Oxide closure of trenches and cylindrical holes

1. Question and result

Oxide needs more room than the silicon it replaces. On the walls of a cavity the excess moves into the open space, while the silicon wall recedes. Sought: how much silicon is lost when the cavity has just filled.

Let g be the volume of oxide per silicon atom divided by the volume of silicon per silicon atom. The results derived below are:

Trench of initial width w:
silicon lost per wall s* = w/[2(g − 1)]
oxide thickness per wall X* = g w/[2(g − 1)]

Round hole of initial radius a₀:
radius of the silicon wall at closure b* = a₀ √[g/(g − 1)]

A star marks a value at closure.

2. Premises and conventions

P1. Every silicon atom taken from the wall stays in the oxide next to it. None leaves as vapour, and the oxide contains no pores.

P2. The volume per silicon atom is Ω_Si in the crystal and Ω_ox in the oxide. Both are constant in space and time, and g = Ω_ox/Ω_Si > 1. The oxide is thus incompressible once formed.

P3. The silicon that remains is rigid. The oxide stays attached to it without a gap.

P4. The problem is two-dimensional. The trench is long and deep, and the section considered lies far from its ends, mouth and floor. The hole is long, and the section lies far from its mouth and floor. Nothing is displaced along the long directions.

P5. The trench walls are flat and parallel, and each oxidises uniformly. The hole is circular and oxidises uniformly round its wall, so silicon wall and oxide surface remain concentric circles.

P6. The walls are bare at the start. Section 7 removes this premise.

P7. Oxidation continues until the free surfaces meet. Closure means that the void area of the section has become zero.

Lengths of lost silicon are measured from the initial wall into the crystal and are positive. Stresses, used in section 6, are positive in tension.

3. Area balance for any section

Take a slice of thickness ℓ along a direction in which nothing is displaced. In its plane the void has the initial area A₀. Let oxidation consume silicon over an area C.

Step 1. The consumed silicon has volume Cℓ and contains Cℓ/Ω_Si atoms.

Step 2. By P1 and P2 these atoms occupy the oxide volume
(Cℓ/Ω_Si) Ω_ox = g C ℓ.
By P4 this volume stays in the slice, so the oxide area is gC.

Step 3. The remaining silicon now bounds a region of area A₀ + C. It contains oxide and void and nothing else. The void area is therefore
V = A₀ + C − gC = A₀ − (g − 1)C. (1)

Step 4. Closure means V = 0, hence
C* = A₀/(g − 1), (2)
and the oxide area at closure is
gC* = gA₀/(g − 1). (3)

The shape of the section has not entered. Equation (2) fixes the total silicon consumed. How this total is shared along the wall follows from symmetry, which is used next.

4. The trench

Set x across the trench, with the initial walls at x = 0 and x = w. Consider a length L of the trench, seen from above. Then A₀ = wL.

Step 1. Let each wall lose a thickness s. The consumed area is C = 2sL.

Step 2. Each wall carries oxide of area gsL over the length L. Its thickness is
X = gs. (4)

Step 3. The silicon surface of the left wall lies at x = −s. The oxide surface lies a distance gs further to the right, at
x = −s + gs = (g − 1)s.
By mirror symmetry the other oxide surface lies at x = w − (g − 1)s.

Step 4. The gap between the two surfaces is
h = w − 2(g − 1)s. (5)
It falls linearly with s. Multiplied by L, it agrees with equation (1).

Step 5. Setting h = 0 gives
s* = w/[2(g − 1)]. (6)

Step 6. Inserting (6) in (4) gives
X* = gw/[2(g − 1)]. (7)

Step 7. The final distance between the silicon walls is
W* = w + 2s* = w + w/(g − 1) = gw/(g − 1). (8)
This equals 2X*, as it must when two oxide layers fill the whole distance.

Equation (8) can be read backwards. An oxide-filled trench of prescribed final width W* needs the initial width
w = W*(g − 1)/g. (9)

Unequal walls. Let the left wall lose s₁ and the right wall s₂. The gap becomes
h = w − (g − 1)(s₁ + s₂),
so closure requires s₁ + s₂ = w/(g − 1). The sum is fixed, whereas the separate losses are not. The surfaces meet at x = (g − 1)s₁*, which is the centre plane when the losses are equal.

5. The round hole

Let b be the current radius of the silicon wall and c the radius of the void. Initially b = c = a₀.

Step 1. The consumed silicon is the ring between a₀ and b. Its area is
C = ∫ 2πρ dρ from a₀ to b = π(b² − a₀²).

Step 2. The oxide is the ring between c and b, of area π(b² − c²). By section 3 it equals gC:
b² − c² = g(b² − a₀²). (10)

Step 3. Solving for the void radius,
c² = ga₀² − (g − 1)b². (11)

Step 4. Closure means c = 0, so (g − 1)b*² = ga₀². Taking the positive root,
b* = a₀ √[g/(g − 1)]. (12)

Step 5. The radial loss of silicon is
s*_hole = b* − a₀ = a₀ {√[g/(g − 1)] − 1}. (13)
The oxide then fills the full disc, and its radial thickness is b*.

Departure from a flat wall. Put b = a₀ + s in (11):
c² = a₀² − (g − 1)(2a₀s + s²). (14)
If the oxide surface advanced as on a flat wall, its radius would be c_flat = a₀ − (g − 1)s. Squaring this and subtracting (14) gives
c_flat² − c² = g(g − 1)s². (15)
The right-hand side is positive for s > 0. While c_flat is positive, the hole is therefore narrower than the flat-wall rule gives at equal silicon loss. Expanding the root of (14) for s much smaller than a₀ gives
c = a₀ − (g − 1)s − g(g − 1)s²/(2a₀) + terms of order s³. (16)
The linear term is that of the flat wall. The quadratic term comes from curvature.

Comparison at equal opening. Let the hole diameter equal the trench width, 2a₀ = w. Equation (6) then reads s* = a₀/(g − 1). Dividing (13) by it,
s*_hole/s* = (g − 1){√[g/(g − 1)] − 1} = √(g − 1) [√g − √(g − 1)].
Multiply and divide by √g + √(g − 1). Since the product of sum and difference is g − (g − 1) = 1,
s*_hole/s* = √(g − 1)/[√g + √(g − 1)]. (17)
Because √g > √(g − 1), the ratio is below 1/2 for every finite g > 1. It tends to 1/2 as g grows without bound. The hole thus closes with less than half the wall loss of the trench.

6. Motion and stress in the oxide

The area balance gives the end state. The motion gives the same result by a second route and shows how the two shapes differ.

(a) Trench

Let the wall recede at speed ds/dt. New oxide forms with thickness rate g ds/dt, while the retreating silicon frees the rate ds/dt. The older oxide moves away from the wall at the difference, (g − 1)ds/dt. This speed is the same at every depth in the layer. The older oxide is translated as a whole and is not deformed. Two surfaces approach each other, so
dh/dt = −2(g − 1)ds/dt.
Integration from h = w at s = 0 returns (5).

(b) Hole: velocity

Per unit length of hole, oxide forms at the area rate 2πbg db/dt. The receding wall frees 2πb db/dt. The difference crosses each circle inside the oxide, because the oxide is incompressible. With v the radial velocity, positive outwards,
2πρv = −2π(g − 1)b db/dt,
so
v = −K/ρ, K = (g − 1)b db/dt. (18)
The void surface moves with the oxide there, hence
c dc/dt = −K = −(g − 1)b db/dt. (19)
Integrating both sides from the initial state b = c = a₀ gives
(c² − a₀²)/2 = −(g − 1)(b² − a₀²)/2,
which is (11) again.

(c) Hole: deformation

Follow a thin ring of oxide formed when the wall stood at radius ρ₀. Later the wall stands at b and the ring at radius ρ. All oxide outside the ring comes from silicon between ρ₀ and b, so
b² − ρ² = g(b² − ρ₀²).
At closure, (12) gives (g − 1)b*² = ga₀², and therefore
ρ² = gρ₀² − (g − 1)b*² = g(ρ₀² − a₀²). (20)
The circumference of the ring has changed by the factor
ρ/ρ₀ = √[g(1 − a₀²/ρ₀²)]. (21)
For the last oxide, ρ₀ = b*, the factor is 1. For the first oxide, ρ₀ = a₀, it is zero. Closing a round hole thus shortens the first ring without limit, while the flat layers in a trench keep their shape.

(d) Hole: stress in a viscous model

Add these premises for this subsection: the oxide is a Newtonian liquid of constant viscosity η, it forms without stress of its own, inertia is left out, and the void surface carries neither pressure nor surface tension.

The strain rates are dv/dρ = K/ρ² radially and v/ρ = −K/ρ² round the circumference. With pressure p,
σ_rr = −p + 2ηK/ρ², σ_θθ = −p − 2ηK/ρ².

Radial equilibrium reads
dσ_rr/dρ + (σ_rr − σ_θθ)/ρ = 0.
The viscous terms contribute −4ηK/ρ³ and +4ηK/ρ³ and cancel. Hence dp/dρ = 0. The free surface requires σ_rr = 0 at ρ = c, so p = 2ηK/c². It follows that
σ_rr = −2ηK(1/c² − 1/ρ²). (22)
The compressive traction at the silicon wall has the magnitude
P = 2ηK(1/c² − 1/b²). (23)

Energy check. Per unit length the wall does work on the oxide at the rate 2πbP·K/b = 2πKP. Viscous dissipation per volume is 2η[(dv/dρ)² + (v/ρ)²] = 4ηK²/ρ⁴. Its integral over the ring is
∫ (4ηK²/ρ⁴)2πρ dρ from c to b = 4πηK²(1/c² − 1/b²) = 2πKP.
The two rates agree.

Now suppose that the traction cannot exceed a finite value P_max. Set m = c²/a₀². Equation (11) gives b²/a₀² = (g − m)/(g − 1), and (19) gives K = −(a₀²/2)dm/dt. Then (23) becomes
P = −η (dm/dt)[1/m − (g − 1)/(g − m)] ≤ P_max.
The bracket is positive for c < b. Integrating from m = 1 at t = 0 to the current m,
P_max t/η ≥ ln(1/m) − (g − 1)ln[(g − m)/(g − 1)]. (24)
As m tends to zero, the first term grows without bound and the second stays finite. In this viscous model a bounded traction therefore cannot close the hole in finite time. If the traction is held at P_max, equality holds in (24), m tends to zero as t grows, and b* is the limiting wall radius. The value of b* does not depend on η or P_max, since it follows from area balance.

In the flat layers of the trench all velocity gradients vanish after formation. Under the same premises there is no viscous stress before the surfaces meet, and (24) has no counterpart there.

7. Consequences for layout and starting conditions

(a) Oxide liner present at the start

Let an oxide liner of thickness d, deposited without consuming silicon, cover each wall, and let it have the same Ω_ox. In a trench with 2d < w the starting gap is w − 2d. Replacing w in (5) by this gap,
s* = (w − 2d)/[2(g − 1)]. (25)
The total oxide per wall is d + gs* = (gw − 2d)/[2(g − 1)].

In a hole with d < a₀ the starting void has area π(a₀ − d)², while the silicon wall starts at a₀. Equation (1) gives
(a₀ − d)² = (g − 1)(b*² − a₀²),
so
b* = √[a₀² + (a₀ − d)²/(g − 1)]. (26)
For d = 0 the two results return to (6) and (12).

(b) Silicon left between neighbours

Let parallel trenches repeat with pitch Λ. The silicon between two of them starts with width Λ − w and loses s* from each side. What remains is
Λ − w − 2s* = Λ − gw/(g − 1). (27)
It is positive if w/Λ < (g − 1)/g. If this condition fails, the silicon between the trenches is used up before or at the moment of closure.

For round holes on a square lattice of pitch Λ, the narrowest silicon bridge at closure is Λ − 2b*. It is positive if
a₀ < (Λ/2)√[(g − 1)/g]. (28)

(c) Sensitivity to the volume ratio

Take logarithms of (6) and (12) and differentiate at fixed w and a₀:
d ln s*/d ln g = −g/(g − 1), (29)
d ln b*/d ln g = −1/[2(g − 1)]. (30)
Both are negative: a larger volume ratio closes the cavity with less silicon consumed. The magnitude in (29) exceeds 1, so a small relative error in g enters the trench loss enlarged.

8. Numerical illustration: an isolation trench in silicon

Given: w = 200 nm, bare walls, equal oxidation of both. Assumed for the model oxide: g = 2.25. The results below are those of this model.

Silicon lost per wall, from (6):
s* = w/[2(g − 1)] = 80 nm.

Oxide thickness per wall, from (7):
X* = gs* = 180 nm.

Final distance between the silicon walls, from (8):
W* = w + 2s* = 360 nm.
Twice the oxide thickness is 360 nm, so the oxide fills this distance.

An intermediate state tests the linear law (5). When each wall has lost half of s*, namely 40 nm, the remaining gap is 100 nm, half the initial width.

The sensitivity (29) is −1.80. This is the relative change of s* per small relative change of g.

For comparison, a round hole of the same opening has a₀ = w/2 = 100 nm. Equation (12) gives b* = 134 nm, hence a radial silicon loss of 34.2 nm. The ratio to the trench loss is 0.427, below 1/2 as (17) requires.

The silicon loss at closure is plotted against the volume ratio g for the trench, with w = 200 nm, and for the round hole of the same opening, both with bare walls. Both losses fall as g grows, most steeply at small g, and the curve of the hole lies below that of the trench throughout. The vertical line marks the assumed g = 2.25.

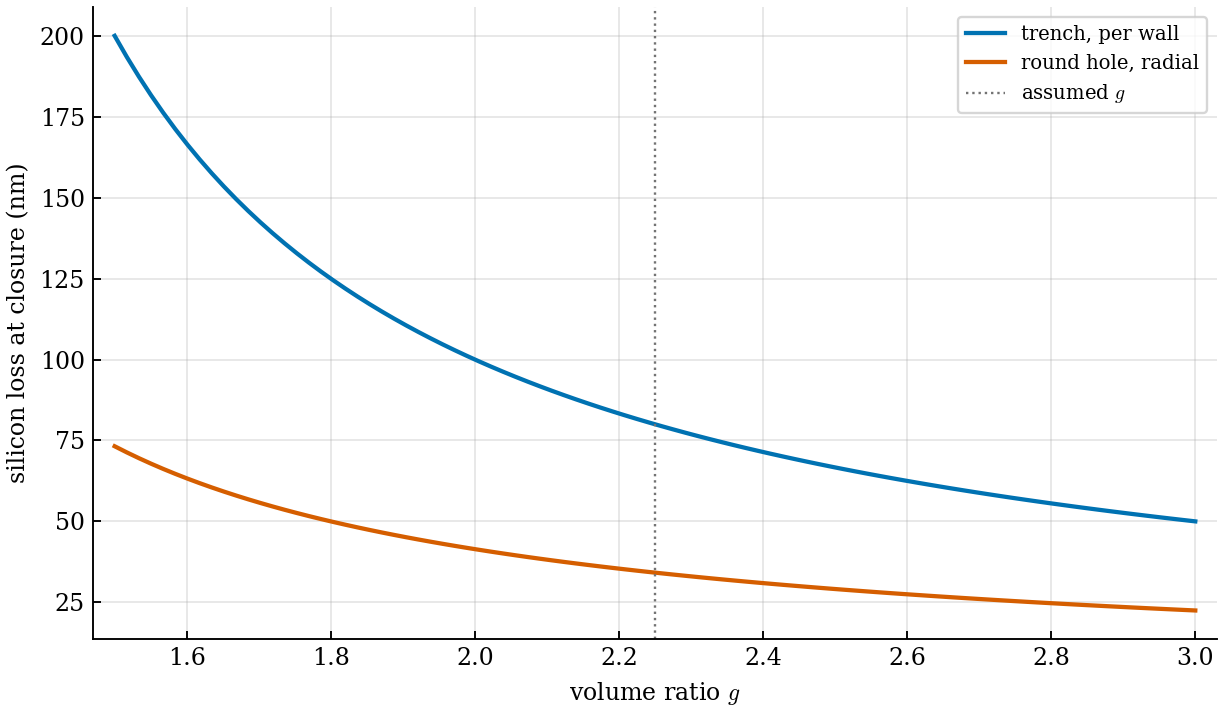

With the assumed g, the trench therefore closes with a silicon loss of 80 nm and an oxide thickness of 180 nm on each wall.